\section{Wagner integrated diffusion coefficient of a line silicide}

Let a single silicide layer grow between pure metal M and pure silicon. Its thickness $x$ after time $t$ and the diffusivities inside it are connected by
\begin{equation}
D_{\mathrm{int}}=\frac{N_{\mathrm M}N_{\mathrm{Si}}\,x^{2}}{2t}
=\frac{|g_f|}{kT}\left(N_{\mathrm{Si}}D_{\mathrm M}+N_{\mathrm M}D_{\mathrm{Si}}\right).
\label{eq:result}
\end{equation}
Here $N_{\mathrm M}$ and $N_{\mathrm{Si}}=1-N_{\mathrm M}$ are the atomic fractions in the silicide, $g_f<0$ is its Gibbs energy of formation per atom from the two pure phases, and $D_{\mathrm M}$, $D_{\mathrm{Si}}$ are the diffusivities of the components in the silicide. The first equality follows from conservation of atoms and the parabolic law, the second from the flux law and local equilibrium.

\subsection{Premises and conventions}

The $z$ axis points from M to Si. Pure M occupies $z<z_1$, the silicide $z_1<z<z_2$, and pure Si $z>z_2$, so that $x=z_2-z_1$. Fluxes are numbers of atoms per area and time, positive towards Si. A dot denotes a time derivative.

\begin{enumerate}
\item Transport is one-dimensional, and temperature and pressure are constant and uniform. The silicide is free of pores.
\item The silicide is a line compound: $N_{\mathrm M}$, $N_{\mathrm{Si}}$ and the number $n$ of atoms per volume are constants in it. The chemical potentials can nevertheless vary across the layer.
\item M dissolves no Si, and Si dissolves no M. Both pure phases are still present at time $t$.
\item Each interface is in local equilibrium, so that diffusion through the layer controls the growth.
\item Relative to the local crystal lattice of the silicide, each component obeys
\begin{equation}
J_i=-\frac{nN_iD_i}{kT}\,\frac{\partial\mu_i}{\partial z},\qquad i=\mathrm{M},\mathrm{Si},
\label{eq:flux}
\end{equation}
where $\mu_i$ is the chemical potential per atom. Cross terms between the components are omitted.
\item The layer has zero thickness at $t=0$.
\end{enumerate}

Equation (\ref{eq:flux}) defines $D_i$. Its meaning follows from a dilute isotope of component $i$ with concentration $c^{*}$ in a silicide of uniform $\mu_i$. If the isotope obeys the same law, with $c^{*}$ in place of $nN_i$, and mixes ideally with the other atoms of its kind, its chemical potential varies as $kT\ln c^{*}$, and its flux is
\begin{equation}
J^{*}=-\frac{c^{*}D_i}{kT}\,\frac{kT}{c^{*}}\frac{\partial c^{*}}{\partial z}
=-D_i\frac{\partial c^{*}}{\partial z}.
\end{equation}
Under these conditions $D_i$ is the tracer diffusivity.

\subsection{Conservation of atoms and the growth rate}

The lattice of the silicide may itself move with a velocity $v(z,t)$ in the laboratory frame. The laboratory fluxes are then
\begin{equation}
F_i=J_i+nN_iv .
\label{eq:lab}
\end{equation}
Inside the layer the concentrations $nN_i$ do not change with time. The continuity equation therefore gives
\begin{equation}
\frac{\partial F_i}{\partial z}=-\frac{\partial (nN_i)}{\partial t}=0 ,
\end{equation}
so both laboratory fluxes are uniform across the silicide.

At $z_2$ the adjoining silicon contains no M. No M atom crosses the moving interface, and the flux of M relative to it vanishes on the silicide side:
\begin{equation}
F_{\mathrm M}-nN_{\mathrm M}\dot z_2=0 .
\end{equation}
At $z_1$ the adjoining metal contains no Si, and likewise
\begin{equation}
F_{\mathrm{Si}}-nN_{\mathrm{Si}}\dot z_1=0 .
\end{equation}
Subtraction of the two interface velocities gives the growth rate:
\begin{equation}
\dot x=\dot z_2-\dot z_1
=\frac{F_{\mathrm M}}{nN_{\mathrm M}}-\frac{F_{\mathrm{Si}}}{nN_{\mathrm{Si}}}
=\frac{K}{nN_{\mathrm M}N_{\mathrm{Si}}},
\label{eq:rate}
\end{equation}
with the abbreviation
\begin{equation}
K=N_{\mathrm{Si}}F_{\mathrm M}-N_{\mathrm M}F_{\mathrm{Si}} .
\end{equation}
Because $F_{\mathrm M}$ and $F_{\mathrm{Si}}$ are uniform, $K$ is uniform too. The atomic volumes of pure M and pure Si do not enter these balances, so they need not equal that of the silicide.

Insertion of equation (\ref{eq:lab}) removes the lattice velocity:
\begin{equation}
K=N_{\mathrm{Si}}J_{\mathrm M}-N_{\mathrm M}J_{\mathrm{Si}}
+n\left(N_{\mathrm{Si}}N_{\mathrm M}-N_{\mathrm M}N_{\mathrm{Si}}\right)v
=N_{\mathrm{Si}}J_{\mathrm M}-N_{\mathrm M}J_{\mathrm{Si}} .
\label{eq:K}
\end{equation}
The growth rate can thus be found from the lattice-frame fluxes without knowledge of $v$.

\subsection{One driving force for both components}

At constant temperature and pressure the Gibbs--Duhem relation reads
\begin{equation}
N_{\mathrm M}\,d\mu_{\mathrm M}+N_{\mathrm{Si}}\,d\mu_{\mathrm{Si}}=0 .
\label{eq:gd}
\end{equation}
It turns the flux of silicon into
\begin{equation}
J_{\mathrm{Si}}=-\frac{nN_{\mathrm{Si}}D_{\mathrm{Si}}}{kT}\frac{\partial\mu_{\mathrm{Si}}}{\partial z}
=+\frac{nN_{\mathrm M}D_{\mathrm{Si}}}{kT}\frac{\partial\mu_{\mathrm M}}{\partial z}.
\end{equation}
With this flux and that of M, equation (\ref{eq:K}) becomes
\begin{equation}
K=-\frac{nN_{\mathrm M}}{kT}
\left(N_{\mathrm{Si}}D_{\mathrm M}+N_{\mathrm M}D_{\mathrm{Si}}\right)
\frac{\partial\mu_{\mathrm M}}{\partial z}.
\label{eq:Kmu}
\end{equation}
Each diffusivity is weighted by the atomic fraction of the other component. The two contributions add because the components move in opposite directions.

\subsection{The drop of chemical potential across the layer}

Let $\mu_{\mathrm M}^{0}$ and $\mu_{\mathrm{Si}}^{0}$ be the chemical potentials of the pure phases. The Gibbs energy per atom of the silicide is $N_{\mathrm M}\mu_{\mathrm M}+N_{\mathrm{Si}}\mu_{\mathrm{Si}}$. By equation (\ref{eq:gd}) it has the same value throughout the line compound. The definition of $g_f$ therefore gives, at each position,
\begin{equation}
N_{\mathrm M}\left(\mu_{\mathrm M}-\mu_{\mathrm M}^{0}\right)
+N_{\mathrm{Si}}\left(\mu_{\mathrm{Si}}-\mu_{\mathrm{Si}}^{0}\right)=g_f .
\label{eq:gf}
\end{equation}

Local equilibrium with pure M fixes $\mu_{\mathrm M}(z_1)=\mu_{\mathrm M}^{0}$. Local equilibrium with pure Si fixes $\mu_{\mathrm{Si}}(z_2)=\mu_{\mathrm{Si}}^{0}$, and equation (\ref{eq:gf}) then yields
\begin{equation}
\mu_{\mathrm M}(z_2)=\mu_{\mathrm M}^{0}+\frac{g_f}{N_{\mathrm M}} .
\end{equation}
Since $g_f$ is negative, $\mu_{\mathrm M}$ falls from the metal side to the silicon side by
\begin{equation}
\Delta\mu_{\mathrm M}=\mu_{\mathrm M}(z_1)-\mu_{\mathrm M}(z_2)=\frac{|g_f|}{N_{\mathrm M}} .
\label{eq:drop}
\end{equation}
The same argument with the components exchanged shows that $\mu_{\mathrm{Si}}$ falls from the silicon side to the metal side by $|g_f|/N_{\mathrm{Si}}$.

\subsection{Integration over thickness and time}

Integrate equation (\ref{eq:Kmu}) from $z_1$ to $z_2$ at fixed time. The left side gives $Kx$, because $K$ is uniform. For constant diffusivities the right side contains the drop (\ref{eq:drop}), and
\begin{equation}
\frac{Kx}{n}=\frac{N_{\mathrm M}}{kT}
\left(N_{\mathrm{Si}}D_{\mathrm M}+N_{\mathrm M}D_{\mathrm{Si}}\right)\frac{|g_f|}{N_{\mathrm M}}
=\frac{|g_f|}{kT}\left(N_{\mathrm{Si}}D_{\mathrm M}+N_{\mathrm M}D_{\mathrm{Si}}\right)
\equiv D_{\mathrm{int}} .
\label{eq:Dint}
\end{equation}
Equation (\ref{eq:rate}) supplies $K/n=N_{\mathrm M}N_{\mathrm{Si}}\dot x$. Hence
\begin{equation}
N_{\mathrm M}N_{\mathrm{Si}}\,x\,\dot x=D_{\mathrm{int}} .
\label{eq:ode}
\end{equation}
The right side does not depend on time. Integration from $x=0$ at $t=0$ gives
\begin{equation}
\frac{N_{\mathrm M}N_{\mathrm{Si}}\,x^{2}}{2}=D_{\mathrm{int}}\,t ,
\end{equation}
which, together with equation (\ref{eq:Dint}), is the result (\ref{eq:result}).

Constant diffusivities are not essential. Suppose that, at the given temperature and pressure, each $D_i$ depends on $\mu_{\mathrm M}$. The integral of equation (\ref{eq:Kmu}) then retains the same form if $D_i$ is replaced by its mean over chemical potential,
\begin{equation}
\overline{D}_i=\frac{N_{\mathrm M}}{|g_f|}
\int_{\mu_{\mathrm M}^{0}-|g_f|/N_{\mathrm M}}^{\mu_{\mathrm M}^{0}}
D_i(\mu_{\mathrm M})\,d\mu_{\mathrm M} .
\end{equation}
The limits are fixed by the two equilibria, so the means are independent of time and the growth remains parabolic.

\subsection{Why the coefficient is called integrated}

Consider a silicide with a small but finite range of composition, and let $N$ be its local fraction of M. The interdiffusion coefficient $\widetilde D$ is defined by
\begin{equation}
K=-n\widetilde D\,\frac{\partial N}{\partial z}.
\end{equation}
In a frame with $F_{\mathrm M}+F_{\mathrm{Si}}=0$ the quantity $K$ equals $F_{\mathrm M}$, so this definition is Fick's law in that frame. Comparison with equation (\ref{eq:Kmu}), taken at the local composition, gives
\begin{equation}
\widetilde D=\frac{N}{kT}\left[(1-N)D_{\mathrm M}+ND_{\mathrm{Si}}\right]\frac{d\mu_{\mathrm M}}{dN}.
\label{eq:Dtilde}
\end{equation}

A quadratic free energy shows what happens as the range closes. Relative to the unreacted pure phases, let the Gibbs energy per atom be
\begin{equation}
\Delta g(N)=-|g_f|+\frac{A}{2}\left(N-N_{\mathrm M}\right)^{2},\qquad A>0 ,
\end{equation}
where $N_{\mathrm M}$ is the stoichiometric fraction. The chemical potentials are
\begin{equation}
\mu_{\mathrm M}-\mu_{\mathrm M}^{0}=\Delta g+(1-N)\frac{d\Delta g}{dN},\qquad
\mu_{\mathrm{Si}}-\mu_{\mathrm{Si}}^{0}=\Delta g-N\frac{d\Delta g}{dN},
\end{equation}
and differentiation gives $d\mu_{\mathrm M}/dN=(1-N)A$.

Write $N=N_{\mathrm M}+u$ and $\varepsilon=|g_f|/A$. Equilibrium with pure M requires the first expression to vanish, and equilibrium with pure Si the second:
\begin{equation}
-\varepsilon+\frac{u^{2}}{2}+(N_{\mathrm{Si}}-u)u=0,\qquad
-\varepsilon+\frac{u^{2}}{2}-(N_{\mathrm M}+u)u=0 .
\end{equation}
The roots that vanish with $\varepsilon$ are, to first order,
\begin{equation}
u_{+}=\frac{\varepsilon}{N_{\mathrm{Si}}},\qquad
u_{-}=-\frac{\varepsilon}{N_{\mathrm M}},\qquad
u_{+}-u_{-}=\frac{\varepsilon}{N_{\mathrm M}N_{\mathrm{Si}}} .
\end{equation}
As $A\to\infty$ the width of the range tends to zero as $1/A$, while $\widetilde D$ grows in proportion to $A$. For constant $D_{\mathrm M}$ and $D_{\mathrm{Si}}$ their product stays finite:
\begin{equation}
\int_{N_{\mathrm M}+u_-}^{N_{\mathrm M}+u_+}\widetilde D\,dN
\;\longrightarrow\;
\frac{A N_{\mathrm M}N_{\mathrm{Si}}}{kT}
\left(N_{\mathrm{Si}}D_{\mathrm M}+N_{\mathrm M}D_{\mathrm{Si}}\right)
\frac{|g_f|}{A N_{\mathrm M}N_{\mathrm{Si}}}
=D_{\mathrm{int}} .
\end{equation}
Thus $D_{\mathrm{int}}$ is the integral of the interdiffusion coefficient over the composition range, and it keeps a finite value for a line compound.

\subsection{Separating the two diffusivities}

A thickness and a time determine the weighted sum in equation (\ref{eq:result}), but not its two terms. A marker that moves with the silicide lattice supplies the missing information. Let $D_{\mathrm M}$ and $D_{\mathrm{Si}}$ be constant. By equation (\ref{eq:Kmu}) the gradient of $\mu_{\mathrm M}$ is then uniform, so $J_{\mathrm M}$ is uniform, and equation (\ref{eq:lab}) makes $v$ uniform as well. Relative to the lattice, the silicon-side interface advances at
\begin{equation}
\dot z_2-v=\frac{J_{\mathrm M}}{nN_{\mathrm M}}
=\frac{D_{\mathrm M}|g_f|}{kT\,N_{\mathrm M}x},
\label{eq:v2}
\end{equation}
and the metal-side interface recedes at
\begin{equation}
v-\dot z_1=-\frac{J_{\mathrm{Si}}}{nN_{\mathrm{Si}}}
=\frac{D_{\mathrm{Si}}|g_f|}{kT\,N_{\mathrm{Si}}x}.
\label{eq:v1}
\end{equation}
The sum of these velocities is $\dot x$, in agreement with equation (\ref{eq:ode}). The fraction of the layer formed at the silicon-side interface is
\begin{equation}
r=\frac{\dot z_2-v}{\dot x}
=\frac{N_{\mathrm{Si}}D_{\mathrm M}}{N_{\mathrm{Si}}D_{\mathrm M}+N_{\mathrm M}D_{\mathrm{Si}}} .
\label{eq:r}
\end{equation}
It is constant in time. A marker enclosed in the layer from the start therefore lies at a distance $rx$ from the silicon-side interface. Equations (\ref{eq:Dint}) and (\ref{eq:r}) give the separate diffusivities,
\begin{equation}
D_{\mathrm M}=\frac{r\,kT\,D_{\mathrm{int}}}{N_{\mathrm{Si}}|g_f|},\qquad
D_{\mathrm{Si}}=\frac{(1-r)\,kT\,D_{\mathrm{int}}}{N_{\mathrm M}|g_f|} .
\end{equation}

\subsection{Numerical illustration: a model silicide with the stoichiometry of Pd$_2$Si}

The formula Pd$_2$Si fixes $N_{\mathrm M}=2/3$ and $N_{\mathrm{Si}}=1/3$. The remaining material parameters are assumed, so the results describe a model thin-film couple and not measured Pd$_2$Si. A metal film of 100 nm lies on a silicon film of 200 nm and is annealed at 500 K for 1800 s. The assumed parameters are $|g_f|=$ 0.45 eV per atom, $D_{\mathrm M}=$ 10⁻¹⁵ cm$^2$/s and $D_{\mathrm{Si}}=$ 4 × 10⁻¹⁶ cm$^2$/s.

The thermodynamic multiplier is $|g_f|/kT=$ 10.4. The weighted sum $N_{\mathrm{Si}}D_{\mathrm M}+N_{\mathrm M}D_{\mathrm{Si}}$ is 6.00 × 10⁻¹⁶ cm$^2$/s. Their product is the integrated diffusion coefficient, $D_{\mathrm{int}}=$ 6.27 × 10⁻¹⁵ cm$^2$/s. The thickness follows from
\begin{equation}
x=\sqrt{\frac{2D_{\mathrm{int}}t}{N_{\mathrm M}N_{\mathrm{Si}}}}
=\sqrt{9D_{\mathrm{int}}t} ,
\end{equation}
which gives $x=$ 101 nm.

The supply of both pure phases must be checked. Let $\Omega=1/n$ be the volume per atom in the silicide and $\Omega_i$ that in pure phase $i$. A layer of thickness $x$ contains $N_ix/\Omega$ atoms of component $i$ per area, and therefore consumes a thickness $N_ix\,\Omega_i/\Omega$ of that phase. With assumed volumes $\Omega=$ 0.014 nm$^3$, $\Omega_{\mathrm M}=$ 0.015 nm$^3$ and $\Omega_{\mathrm{Si}}=$ 0.020 nm$^3$, the reaction consumes 72.0 nm of metal and 48.0 nm of silicon. Both are less than the initial thicknesses, so the premise that both pure phases remain is satisfied.

Equation (\ref{eq:r}) gives $r=$ 0.556. A lattice marker present from the start lies 56.0 nm from the silicon-side interface. In this model the measured pair $(x,t)$ would yield $D_{\mathrm{int}}$, and the marker position would then divide it into the contributions of metal and silicon.

The part of the layer formed at the silicon-side interface, $rx$, is compared with the part formed at the metal-side interface, $(1-r)x$, and with the whole thickness $x$ as $D_{\mathrm{Si}}$ varies, for $D_{\mathrm M}=$ 10⁻¹⁵ cm$^2$/s, $|g_f|=$ 0.45 eV per atom, 500 K and 1800 s. A larger $D_{\mathrm{Si}}$ thickens the layer but shrinks the part on the silicon side. The two parts are equal at $D_{\mathrm{Si}}=$ 5.00 × 10⁻¹⁶ cm$^2$/s, half of $D_{\mathrm M}$, because each diffusivity is weighted by the atomic fraction of the other component.

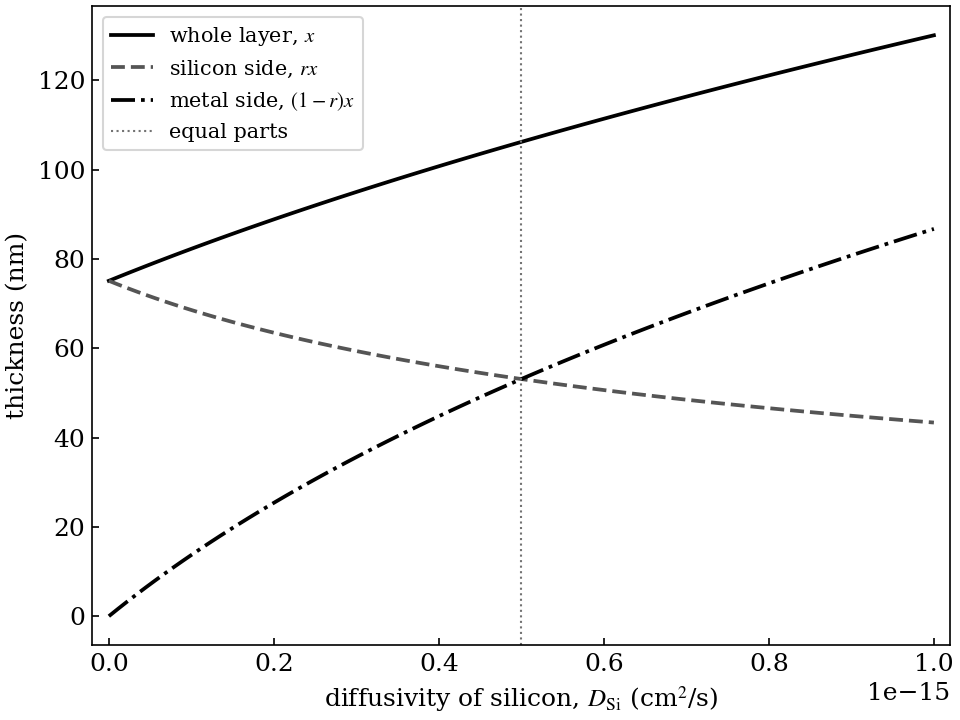

